\section*{Office hours: limits and scaling of a one-dimensional subband}

\textbf{Lecturer.} Take a long, uniform fin whose electrons occupy one subband, with energy $E=E_1+\hbar^2k^2/2m$ along the wire. The electrons are independent and in equilibrium at temperature $T$ with Fermi level $E_F$. Write $\mu=E_F-E_1$ and $\eta=\mu/k_BT$. The claim to be examined is
\begin{equation}
n=\frac{g}{\hbar}\sqrt{\frac{2mk_BT}{\pi}}\,F_{-1/2}(\eta),\qquad
C_q=\frac{q^2g}{\hbar}\sqrt{\frac{2m}{\pi k_BT}}\,F_{-3/2}(\eta).
\label{main}
\end{equation}
Here $n$ is the number of electrons per length, $q>0$ is the elementary charge, and $C_q=q^2\,\partial n/\partial\mu$ is the quantum capacitance per length.

\textbf{Student.} I can write the same density with half that prefactor. Which one is right?

\textbf{Lecturer.} That depends on what $g$ counts. Here $g$ is the number of equivalent valleys, and the two spin states are counted separately. If $g'=2g$ counts valleys and spins together, the prefactor reads $(g'/\hbar)\sqrt{mk_BT/2\pi}$, which is the same number. Now count states:
\begin{equation}
n=2g\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,\frac{1}{1+e^{\hbar^2k^2/2mk_BT-\eta}}
=\frac{2g}{\pi\hbar}\sqrt{2mk_BT}\int_0^\infty\frac{du}{1+e^{u^2-\eta}},
\label{count}
\end{equation}
with $u=\hbar k/\sqrt{2mk_BT}$. The normalised Fermi integral is
\begin{equation}
F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{1+e^{x-\eta}}\quad(j>-1).
\end{equation}
For $j=-1/2$ put $x=u^2$ and use $\Gamma(1/2)=\sqrt\pi$. The last integral in \eqref{count} is then $\tfrac12\sqrt\pi\,F_{-1/2}$, and the density in \eqref{main} follows.

\textbf{Student.} But that definition diverges at $x=0$ for $j=-3/2$. Your capacitance contains an infinite integral.

\textbf{Lecturer.} For lower orders the definition is the recursion $F_{j-1}=dF_j/d\eta$. Differentiating under the integral over $u$ gives a finite result:
\begin{equation}
F_{-3/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{du}{4\cosh^2[(u^2-\eta)/2]}.
\label{kernel}
\end{equation}
Since $\partial\eta/\partial\mu=1/k_BT$, the capacitance in \eqref{main} follows as well.

\subsection*{What dimensions fix}

\textbf{Student.} How much of this could I have had without any integral?

\textbf{Lecturer.} The powers. The valleys contribute independently, so $n\propto g$. The other inputs are $\hbar$, $m$, $k_BT$ and $\mu$. Seek $\hbar^am^b(k_BT)^c$ with the dimension of an inverse length. Mass, length and time require $a+b+c=0$, $2a+2c=-1$ and $a+2c=0$, so $a=-1$ and $b=c=1/2$. Hence
\begin{equation}
n=\frac{g\sqrt{mk_BT}}{\hbar}\,\Phi(\eta),\qquad
C_q=\frac{q^2g}{\hbar}\sqrt{\frac{m}{k_BT}}\,\Phi'(\eta).
\end{equation}
Counting supplies $\Phi=\sqrt{2/\pi}\,F_{-1/2}$. With the thermal wavelength $\lambda=\sqrt{2\pi\hbar^2/mk_BT}$ the density is compact:
\begin{equation}
n=\frac{2g}{\lambda}F_{-1/2}(\eta).
\end{equation}

\textbf{Student.} And the peak? You need $\Phi'$ to have one.

\textbf{Lecturer.} It does. By \eqref{kernel}, $F_{-3/2}$ is positive, and the limits below show that it vanishes at both ends. So it has a maximum. There is one maximum, for this reason: in the variable $x=u^2$ it is the convolution of $x^{-1/2}$, cut off below $x=0$, with the thermal kernel $1/[4\cosh^2(x/2)]$. The first factor is unimodal and the second is log-concave. Ibragimov's theorem makes the convolution unimodal, after $x^{-1/2}$ is truncated at large $x$ and the cut is moved to infinity. Analyticity in $\eta$ excludes a plateau. The maximum lies at $\eta_*=1.11$, with $F_*=F_{-3/2}(\eta_*)=0.446$. Therefore
\begin{equation}
\mu_*=\eta_*k_BT,\qquad
C_{q*}=F_*\,\frac{q^2g}{\hbar}\sqrt{\frac{2m}{\pi k_BT}}\propto g\sqrt{\frac mT}.
\label{peak}
\end{equation}
The shape in $\eta$ is fixed, so every width of the peak measured in energy scales as $T$.

\subsection*{Fermi level far below or far above the edge}

\textbf{Student.} Start below the edge, where I would expect Boltzmann statistics.

\textbf{Lecturer.} For $\eta<0$ expand the occupation in powers of $e^{\eta-x}$ and integrate term by term:
\begin{equation}
F_{-1/2}=\sum_{l=1}^{\infty}(-1)^{l+1}\frac{e^{l\eta}}{\sqrt l},\qquad
F_{-3/2}=\sum_{l=1}^{\infty}(-1)^{l+1}\sqrt l\,e^{l\eta}.
\label{series}
\end{equation}
For $\eta\to-\infty$ the leading corrections are
\begin{equation}
F_{-1/2}\simeq e^\eta\Bigl(1-\frac{e^\eta}{\sqrt2}\Bigr),\qquad
F_{-3/2}\simeq e^\eta\bigl(1-\sqrt2\,e^\eta\bigr).
\label{low}
\end{equation}

\textbf{Student.} Far above the edge I would replace the Fermi function by a step. Where does the correction come from?

\textbf{Lecturer.} From the curvature of the state count. At zero temperature the density is $N_0(\mu)=(2g/\pi\hbar)\sqrt{2m\mu}$. With $w(t)=1/[4\cosh^2(t/2)]$, integration by parts gives $n$ as the average of $N_0(\mu+k_BTt)$ over $w$, with $N_0=0$ below the edge. The capacitance is $q^2$ times the same average of $N_0'$. The kernel has unit area, is even, and has second moment $\pi^2/3$. The edge sits at $t=-\eta$, where the kernel is of order $e^{-\eta}$, so it does not enter the power series. Thus
\begin{equation}
n\simeq N_0+\frac{\pi^2}{6}(k_BT)^2N_0'',\qquad
\frac{C_q}{q^2}\simeq N_0'+\frac{\pi^2}{6}(k_BT)^2N_0'''.
\end{equation}
Inserting the square root,
\begin{equation}
n\simeq\frac{2g}{\pi\hbar}\sqrt{2m\mu}\Bigl(1-\frac{\pi^2}{24\eta^2}\Bigr),\qquad
C_q\simeq\frac{q^2g}{\pi\hbar}\sqrt{\frac{2m}{\mu}}\Bigl(1+\frac{\pi^2}{8\eta^2}\Bigr).
\label{high}
\end{equation}
The signs differ because $\sqrt\mu$ is concave while $1/\sqrt\mu$ is convex.

\textbf{Student.} Then where is the border between the two regimes?

\textbf{Lecturer.} Let the leading forms of $F_{-3/2}$ cross: $e^\eta=1/\sqrt{\pi\eta}$. This is $2\eta e^{2\eta}=2/\pi$, so $\eta_\times=\tfrac12W(2/\pi)=0.209$, with $W$ the Lambert function. The crossing and the maximum both scale as $k_BT$ in energy, with different coefficients.

\subsection*{Temperature at a fixed Fermi level}

\textbf{Student.} Your peak grows as $T^{-1/2}$. So cooling drives the quantum capacitance to infinity?

\textbf{Lecturer.} At the moving point $\mu_*=\eta_*k_BT$, yes. At a fixed $\mu>0$, cooling sends $\eta$ to infinity, and \eqref{high} gives a finite limit with a correction proportional to $T^2$. At a fixed $\mu<0$, \eqref{low} gives $C_q\propto T^{-1/2}e^{-|\mu|/k_BT}$, which vanishes. At $\mu=0$ the law $T^{-1/2}$ holds at every temperature within the model.

\textbf{Student.} And heating at fixed $\mu$?

\textbf{Lecturer.} Then $\eta\to0$. Let $\eta$ approach zero from below in \eqref{series}. The alternating sums tend to Dirichlet eta values, so
\begin{equation}
C_q\simeq\frac{q^2g}{\hbar}\sqrt{\frac{2m}{\pi k_BT}}\Bigl(A+B\frac{\mu}{k_BT}\Bigr),
\label{hot}
\end{equation}
\begin{equation}
A=(1-2\sqrt2)\,\zeta(-\tfrac12),\qquad B=(1-4\sqrt2)\,\zeta(-\tfrac32).
\end{equation}
Numerically $A=0.380$ and $B=0.119$. For $\mu>0$ the leading cold and hot forms cross where $1/\sqrt{\pi\eta}=A$, that is, at $k_BT_\mu=\pi A^2\mu$.

\subsection*{Mass, valleys and temperature at a fixed density}

\textbf{Student.} Equation \eqref{main} says $C_q\propto g\sqrt m$. Does a heavier mass always help by that factor?

\textbf{Lecturer.} At fixed $\mu$ and $T$, yes. If the density is held fixed, $\mu$ moves when $m$ or $g$ changes, and the powers change. Eliminate $\eta$. On the dilute side $n\lambda/2g=F_{-1/2}$ is small, and \eqref{low} gives
\begin{equation}
C_q\simeq\frac{q^2n}{k_BT}\Bigl(1-\frac{n\lambda}{2\sqrt2\,g}\Bigr).
\label{dilute}
\end{equation}
The leading term contains neither mass nor valley number. Both enter through the correction, which shrinks as $1/(g\sqrt{mT})$. This is the limit of large $m$, large $g$, large $T$ or small $n$.

On the dense side define the Fermi energy by $N_0(\varepsilon_F)=n$:
\begin{equation}
\varepsilon_F=\frac{\pi^2\hbar^2n^2}{8g^2m}.
\end{equation}
The density in \eqref{high} then requires $\mu\simeq\varepsilon_F[1+\pi^2(k_BT/\varepsilon_F)^2/12]$. This shift lowers $\mu^{-1/2}$ by the relative amount $\pi^2(k_BT/\varepsilon_F)^2/24$, and the explicit correction raises $C_q$ by three times as much. Together,
\begin{equation}
C_q\simeq\frac{4g^2mq^2}{\pi^2\hbar^2n}\Bigl[1+\frac{\pi^2}{12}\Bigl(\frac{k_BT}{\varepsilon_F}\Bigr)^2\Bigr].
\label{dense}
\end{equation}
So in the limit of small $m$, small $g$, small $T$ or large $n$, the capacitance is proportional to $g^2m$ and falls as $1/n$.

\textbf{Student.} In \eqref{dense} heating raises $C_q$, and in \eqref{dilute} it lowers it. Is that a contradiction?

\textbf{Lecturer.} It is a maximum. At fixed density $C_q(T)$ starts upwards and ends by falling as $1/T$, so it has a maximum at some intermediate temperature. The leading terms of the two forms are equal at
\begin{equation}
n_\times=\frac{2g}{\pi\hbar}\sqrt{mk_BT},\qquad\text{equivalently}\qquad k_BT_\times=2\varepsilon_F.
\label{cross}
\end{equation}

\subsection*{What the gate sees}

\textbf{Student.} The gate does not measure $C_q$. Why should I care about its peak?

\textbf{Lecturer.} Let a linear insulator capacitance $C_{\rm ins}$ per length connect gate and wire, and let the subband shift rigidly with the wire potential. Then $qn=C_{\rm ins}(V_G-V_0-\mu/q)$ with constant $V_0$. Differentiating with respect to $\mu$ and forming $C_g=q\,dn/dV_G$ gives
\begin{equation}
\frac1{C_g}=\frac1{C_{\rm ins}}+\frac1{C_q}.
\end{equation}
For $C_q\ll C_{\rm ins}$ this is $C_g\simeq C_q(1-C_q/C_{\rm ins})$. For $C_q\gg C_{\rm ins}$ it is $C_g\simeq C_{\rm ins}(1-C_{\rm ins}/C_q)$. Since $C_g$ increases with $C_q$, its maximum lies at the same $\mu_*$. In the second limit its shortfall from $C_{\rm ins}$ at the peak is $C_{\rm ins}^2/C_{q*}\propto\sqrt{T/m}/g$.

\textbf{Student.} So the crossover is $C_q=C_{\rm ins}$. But a peaked curve can meet a constant twice.

\textbf{Lecturer.} It does so when $C_{q*}>C_{\rm ins}$. Put $r=(C_{\rm ins}\hbar/q^2g)\sqrt{\pi k_BT/2m}$. For $r\ll1$ the lower meeting point follows from \eqref{low} and the upper one from the leading term of \eqref{high}:
\begin{equation}
\mu_{\rm on}\simeq k_BT\ln\bigl[r(1+\sqrt2\,r)\bigr],\qquad
\mu_{\rm up}\simeq2m\Bigl(\frac{q^2g}{\pi\hbar C_{\rm ins}}\Bigr)^2.
\label{meet}
\end{equation}
On heating, the two points merge when $C_{q*}=C_{\rm ins}$, at
\begin{equation}
T_c=\frac{2m}{\pi k_B}\Bigl(\frac{F_*q^2g}{\hbar C_{\rm ins}}\Bigr)^2.
\end{equation}

\subsection*{A narrow fin at low temperature}

\textbf{Student.} Numbers, please, for a narrow silicon fin at 4 K.

\textbf{Lecturer.} I take a model of such a fin. Its assumed parameters are a mass of 0.2 free-electron masses along the wire, $g=2$ valleys, $C_{\rm ins}=0.3$ nF/m, and a second subband 20 meV above the first with the same mass and valley number. The results belong to this model. The thermal energy is 0.345 meV and $\lambda=83.3$ nm. Compare the peak with a Fermi level set 5 meV above the edge:

\begin{center}
\begin{tabular}{lcc}
 & at the peak & at the set level\\
\hline
$\mu$ (meV) & 0.382 & 5\\
$n$ (nm$^{-1}$) & 0.0516 & 0.206\\
$C_q$ (nF/m) & 9.96 & 3.33\\
$C_g$ (nF/m) & 0.291 & 0.275
\end{tabular}
\end{center}

The crossover density \eqref{cross} is 0.0383 nm$^{-1}$, so the set level lies on the dense side. At that fixed level, the hot and cold forms would cross at $T_\mu=26.3$ K.

\textbf{Student.} The quantum capacitance drops by a factor of 2.99 between the columns. The gate capacitance hardly follows.

\textbf{Lecturer.} It drops by 5.51 per cent, because $C_q$ exceeds $C_{\rm ins}$ in both columns and the insulator term dominates the series sum. The crossover seen by the gate is at turn-on: \eqref{meet} gives $\mu_{\rm on}=-1.48$ meV, below the subband edge.

The pronounced peak of $C_q$ is almost absent from $C_g$ when both are plotted against $\mu$ for the first subband, with $T=4$ K, a mass of 0.2 free-electron masses, $g=2$ and $C_{\rm ins}=0.3$ nF/m held fixed. Well below $\mu_{\rm on}$, where $C_q$ crosses $C_{\rm ins}$, the gate capacitance follows $C_q$; well above it, $C_g$ stays just under $C_{\rm ins}$.

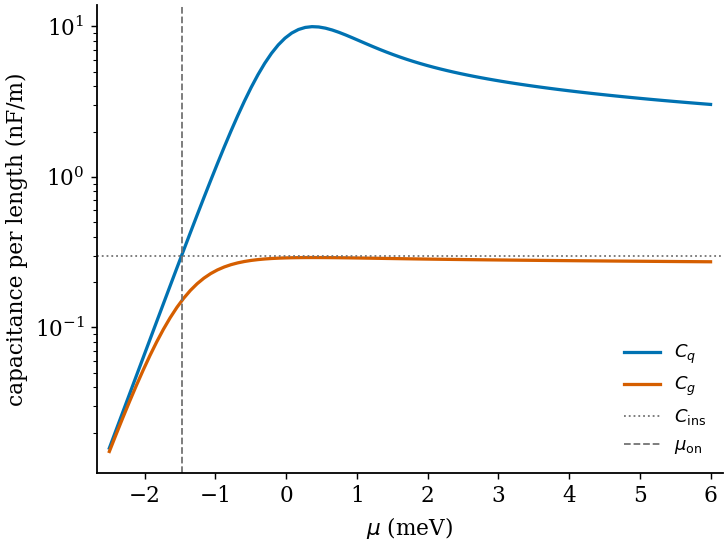

\textbf{Student.} And the upper meeting point?

\textbf{Lecturer.} The formula gives $\mu_{\rm up}=607$ meV. That is above the second subband, so the one-subband premise has failed before this point is reached. The same objection removes $T_c$: its thermal energy, 380 meV, exceeds the subband spacing.

\textbf{Student.} Then how do I know the second subband is harmless in your table?

\textbf{Lecturer.} Bound it. The kernel $1/[4\cosh^2(y/2)]$ is smaller than $e^{-y}$, so \eqref{kernel} gives $F_{-3/2}(\eta)<e^\eta$. With spacing $\Delta$, the second subband adds less than
\begin{equation}
\frac{q^2g}{\hbar}\sqrt{\frac{2m}{\pi k_BT}}\;e^{(\mu-\Delta)/k_BT}
\end{equation}
to the quantum capacitance. At the set level, the base-ten logarithm of this bound divided by the tabulated $C_q$ is −18.1. At the peak $\mu$ is smaller and $C_q$ is larger, so the relative bound is tighter still.

\textbf{Student.} So I should ask what is held fixed before I quote a power.

\textbf{Lecturer.} Yes. At fixed $\eta$, and hence at the peak, $C_q\propto g\sqrt{m/T}$. At fixed density it runs from $g^2m/n$ on the dense side to $n/T$ on the dilute side, with the border at $k_BT=2\varepsilon_F$.